\paragraph{The claim and its premises.}
Fast neutrons enter a wall through its face at $x=0$, and $x$ is the depth below that face. For a water tank the face is the upper water surface and $x$ points down, towards the equipment. The claim is that the thermal flux $\phi(x)$ obeys
\begin{equation}
\phi(x)\propto\frac{e^{-x/l}-e^{-x/L}}{l-L},\qquad
x_m=\frac{lL}{l-L}\,\ln\frac{l}{L},
\label{claim}
\end{equation}
where $x_m$ is the depth of the maximum. The premises are these.
\begin{enumerate}
\item The state is steady, the medium is homogeneous, and all quantities depend on $x$ alone.
\item Thermal neutrons form one energy group. Their net current along $+x$ is $J=-D\,d\phi/dx$, with a constant diffusion coefficient $D>0$ (a length), and they are absorbed at the rate $\Sigma_a\phi$ per volume, with $\Sigma_a>0$.
\item Slowing-down creates $S(x)=S_0e^{-x/l}$ thermal neutrons per volume and time, with $S_0>0$ and $l>0$.
\item The wall fills $x>0$, the flux stays bounded at great depth, and $\phi(0)=0$.
\end{enumerate}
The last premise is relaxed in two comments below.

\paragraph{On ``diffusion length''.}
In a layer between $x$ and $x+dx$, the net outflow $J(x+dx)-J(x)$ equals creation minus absorption, $(S-\Sigma_a\phi)\,dx$. Dividing by $dx$ and inserting $J=-D\phi'$ gives
\begin{equation}
-D\phi''+\frac{D}{L^2}\,\phi=S_0e^{-x/l},\qquad L=\sqrt{D/\Sigma_a}.
\label{ode}
\end{equation}
Thus $l$ describes where thermal neutrons are created, and $L$ describes how they spread before absorption.

\paragraph{On the two exponentials.}
Let $l\neq L$. The trial function $Ae^{-x/l}$ satisfies (\ref{ode}) if $DA(1/L^2-1/l^2)=S_0$, so
\begin{equation}
A=\frac{S_0\,l^2L^2}{D\,(l^2-L^2)}.
\label{amp}
\end{equation}
The general solution adds $c_1e^{-x/L}+c_2e^{x/L}$, which solves the equation without source. Boundedness requires $c_2=0$, and $\phi(0)=0$ requires $c_1=-A$. Hence
\begin{equation}
\phi(x)=A\left(e^{-x/l}-e^{-x/L}\right)
=\frac{S_0\,l^2L^2}{D\,(l+L)}\;\frac{e^{-x/l}-e^{-x/L}}{l-L}.
\label{flux}
\end{equation}
The second exponential is the response to the face: it cancels the first one at $x=0$.

\paragraph{On the denominator $l-L$.}
For $l>L$ the difference of exponentials is positive at every $x>0$; for $l<L$ it is negative. The denominator changes sign with it, so the flux is positive in both cases. The factor in front of the fraction in (\ref{flux}) is positive and independent of $x$, which proves the first part of (\ref{claim}).

\paragraph{On the apparent singularity at $l=L$.}
As $l\to L$, the fraction in (\ref{flux}) becomes the derivative of $e^{-x/l}$ with respect to $l$, taken at $l=L$. This is $(x/L^2)e^{-x/L}$, and therefore
\begin{equation}
\phi(x)=\frac{S_0L}{2D}\,x\,e^{-x/L}\qquad(l=L).
\label{equal}
\end{equation}
Substitution confirms that (\ref{equal}) solves (\ref{ode}) for $l=L$. Its derivative is proportional to $(1-x/L)e^{-x/L}$, so the maximum lies at $x=L$.

\paragraph{On ``peaks at''.}
A zero of $\phi'$ could be a minimum, so the sign of $\phi'$ has to be followed. For $l\neq L$,
\begin{equation}
\phi'(x)=\frac{A}{l}\,e^{-x/l}\left[\frac{l}{L}\,e^{-qx}-1\right],
\qquad q=\frac1L-\frac1l=\frac{l-L}{lL}.
\label{slope}
\end{equation}
If $l>L$, then $A>0$ and $q>0$, and the bracket falls from a positive value at the face to $-1$ at great depth. If $l<L$, then $A<0$ and $q<0$, and the bracket rises from a negative value without bound. In both cases $\phi'$ is first positive and then negative, with one zero. The flux has one maximum, where $e^{qx}=l/L$. Taking the logarithm gives
\begin{equation}
x_m=\frac1q\ln\frac lL=\frac{lL}{l-L}\,\ln\frac lL .
\label{peak}
\end{equation}

\paragraph{On the place of the maximum.}
Exchanging $l$ and $L$ leaves (\ref{peak}) unchanged. Put $r=l/L>1$. Then $x_m/L=r\ln r/(r-1)$ and $x_m/l=\ln r/(r-1)$, and the inequalities $1-1/r<\ln r<r-1$ give $L<x_m<l$. By the exchange symmetry, the maximum lies between the two lengths whichever is larger.

\paragraph{On the height of the maximum.}
At $x_m$ the bracket in (\ref{slope}) vanishes, so $e^{-x_m/L}=(L/l)\,e^{-x_m/l}$. Inserting this into (\ref{flux}) leaves
\begin{equation}
\phi(x_m)=\frac{S_0\,lL^2}{D\,(l+L)}\,e^{-x_m/l}.
\label{height}
\end{equation}

\paragraph{On why the source and the flux peak at different depths.}
The source is largest at the face, yet the flux rises from there. The slope at the face gives the current that escapes upwards,
\begin{equation}
D\phi'(0)=\frac{S_0\,lL}{l+L}.
\label{leak}
\end{equation}
The total absorption per face area is
\begin{equation}
\frac{D}{L^2}\int_0^\infty\phi\,dx=\frac{DA}{L^2}\,(l-L)=\frac{S_0\,l^2}{l+L}.
\label{absorbed}
\end{equation}
The two add up to $S_0l$, the total creation per face area. A fraction $L/(l+L)$ of the thermal neutrons escapes through the face, and this loss depresses the flux there.

\paragraph{On ``nearly zero'' flux at the face.}
Replace $\phi(0)=0$ by $\phi(0)=d\,\phi'(0)$ with $d\geq0$: the tangent to the flux at the face reaches zero at $x=-d$. Write the bounded solution for $l\neq L$ as $A(e^{-x/l}-\beta e^{-x/L})$. The new condition reads $1-\beta=d(\beta/L-1/l)$, so
\begin{equation}
\beta=\frac{1+d/l}{1+d/L}=\frac{L\,(l+d)}{l\,(L+d)}.
\label{beta}
\end{equation}
In (\ref{slope}) the factor $l/L$ becomes $\beta l/L=(l+d)/(L+d)$. This exceeds 1 when $l>L$ and is below 1 when $l<L$, so the sign argument carries over, and
\begin{equation}
x_d=\frac{lL}{l-L}\,\ln\frac{l+d}{L+d},\qquad
\frac{\partial x_d}{\partial d}=-\frac{lL}{(l+d)(L+d)}.
\label{robin}
\end{equation}
The derivative lies between $-1$ and 0 for $d>0$. The maximum therefore moves towards the face, by less than $d$.

\paragraph{On ``thick''.}
Let the tank end at $x=H$, with $H>x_m$, keep the same source inside it, and set the flux to zero at both faces. The difference between the new flux $\phi_H$ and $\phi$ solves the equation without source, vanishes at $x=0$ and equals $-\phi(H)$ at $x=H$. Solutions that vanish at $x=0$ are multiples of $\sinh(x/L)$, so
\begin{equation}
\phi_H(x)=\phi(x)-\phi(H)\,\frac{\sinh(x/L)}{\sinh(H/L)}.
\label{finite}
\end{equation}
The subtracted term rises with $x$, so $\phi_H'<0$ at $x_m$ and at every greater depth: the maximum moves towards the upper face. The wall is thick for the present purpose when the subtracted term at $x_m$ is small compared with $\phi(x_m)$. The current leaving the lower face is
\begin{equation}
J_H=-D\phi_H'(H)=D\left[\frac{\phi(H)}{L}\coth\frac HL-\phi'(H)\right].
\label{bottom}
\end{equation}

\paragraph{Numerical illustration: a water tank above test equipment.}
Take a model tank with a water depth $H$ of 30~cm. The assumed parameters are $l$ = 10~cm, $L$ = 3~cm, $D$ = 0.15~cm and $S_0$ = 0.001~cm$^{-3}$\,s$^{-1}$. The results belong to this model.

Equation (\ref{peak}) puts the maximum at a depth of 5.16~cm, and (\ref{height}) gives a flux of 0.0275~cm$^{-2}$\,s$^{-1}$ there. With an assumed extrapolation distance $d$ of 0.3~cm at the upper face, (\ref{robin}) moves the half-space maximum to 4.88~cm, a shift of 0.282~cm, which is less than $d$.

The subtraction of the two exponentials in (\ref{flux}) is plotted for the half-space with $\phi(0)=0$, at fixed $l$ = 10~cm, $L$ = 3~cm, $D$ = 0.15~cm and $S_0$ = 0.001~cm$^{-3}$\,s$^{-1}$. Both terms start from the same value at the face, but the one with $L$ decays faster, so the flux rises from zero to its maximum at $x_m$. At greater depth the flux merges with the slower exponential $Ae^{-x/l}$.

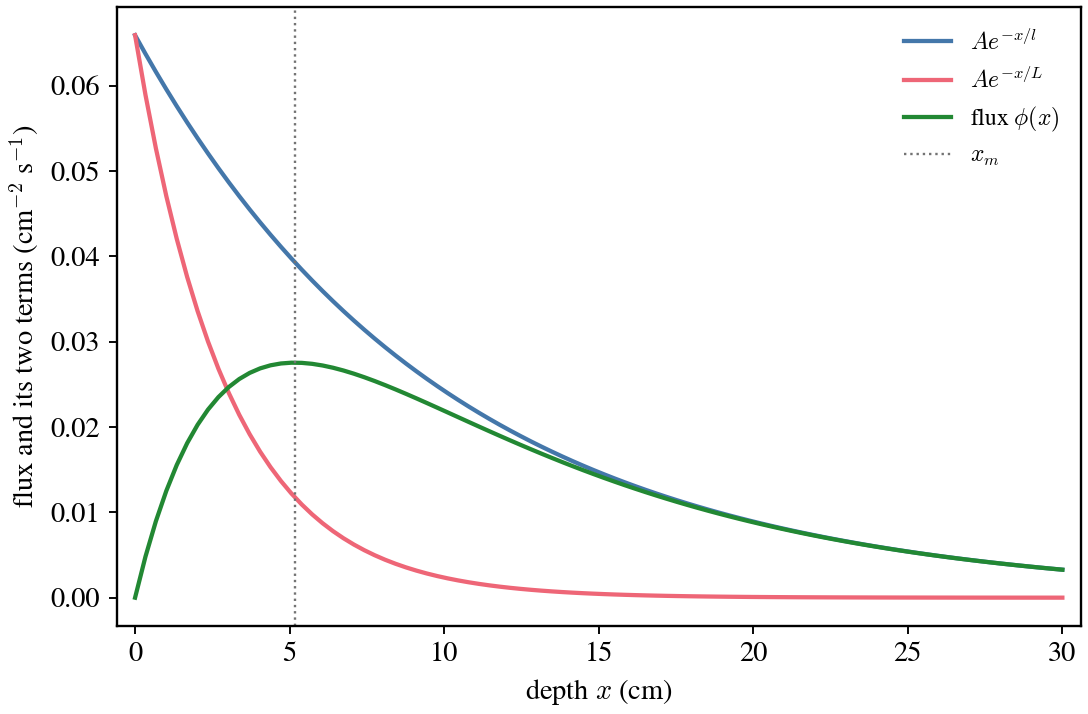

For the finite tank with zero flux at both faces, the subtracted term in (\ref{finite}) at $x_m$ is a fraction 2.9 × 10⁻⁵ of $\phi(x_m)$. The maximum of $\phi_H$ lies 3.1~$\mu$m above $x_m$, so this tank is thick in the sense defined above. By (\ref{bottom}), the thermal current leaving the lower face towards the equipment is 2.13 × 10⁻⁴~cm$^{-2}$\,s$^{-1}$. This is a fraction 0.0224 of the thermal neutrons created in the tank, $S_0l(1-e^{-H/l})$ per area and time.